# Finding where a simple formula is good enough

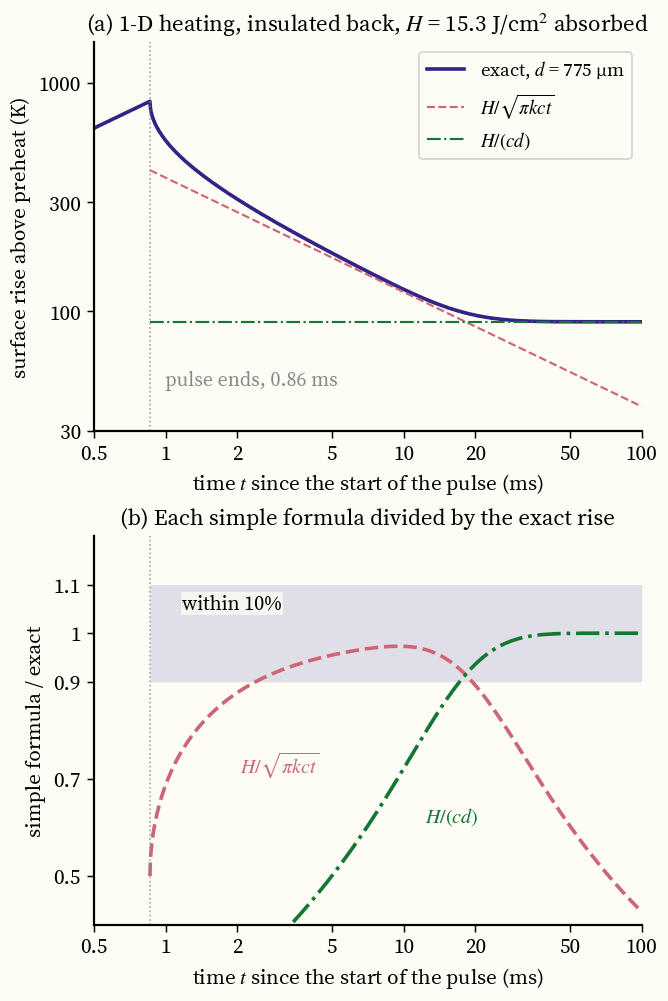

A laser pulse heats the face of a silicon-like wafer. The solid curve in (a) is the exact solution of a one-dimensional model with constant material properties and no heat loss. Two shortcuts compete with it: $H/\sqrt{\pi kct}$ for an instantaneous pulse on an infinitely thick body, and $H/(cd)$ for heat spread evenly through the wafer. Here $H$ is the absorbed energy per area, $k$ the conductivity, $c$ the heat capacity per volume, $d$ the thickness and $t$ the time since the pulse began.

**1. Turn gaps into ratios.** On the logarithmic axis of (a), a vertical gap between curves is a ratio. Panel (b) plots that ratio directly, so a tolerance becomes a horizontal band.

**2. Read the range.** Follow the salmon curve through the band. It enters near 2.4 ms and leaves near 19 ms: between these times, $H/\sqrt{\pi kct}$ is good to 10%.

**3. Ask what sets each end.** The formula delivers all the heat at $t=0$, but the real pulse delivers it on average at 0.43 ms. Correcting for this delay predicts a ratio of about $\sqrt{(2.4-0.43)/2.4}\approx0.91$ at the entry, close to the band's edge. The early limit therefore belongs to the pulse length.

The late limit belongs to the back face, which stops heat from spreading deeper. Setting the two formulas equal gives

$$t=\frac{cd^2}{\pi k},$$

the crossing in both panels. Double the thickness and this time quadruples, while the early limit stays put.

**4. Choose the handover.** Find the crossing in (b) and read its height. Its distance below 1 is the error you accept by switching formulas there. Since the crossing lies inside the band, the two shortcuts together cover every later time drawn, from 2.4 to 100 ms. On a real wafer, heat loss would eventually pull the temperature below the green plateau.

Run time: the run behind this needed 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
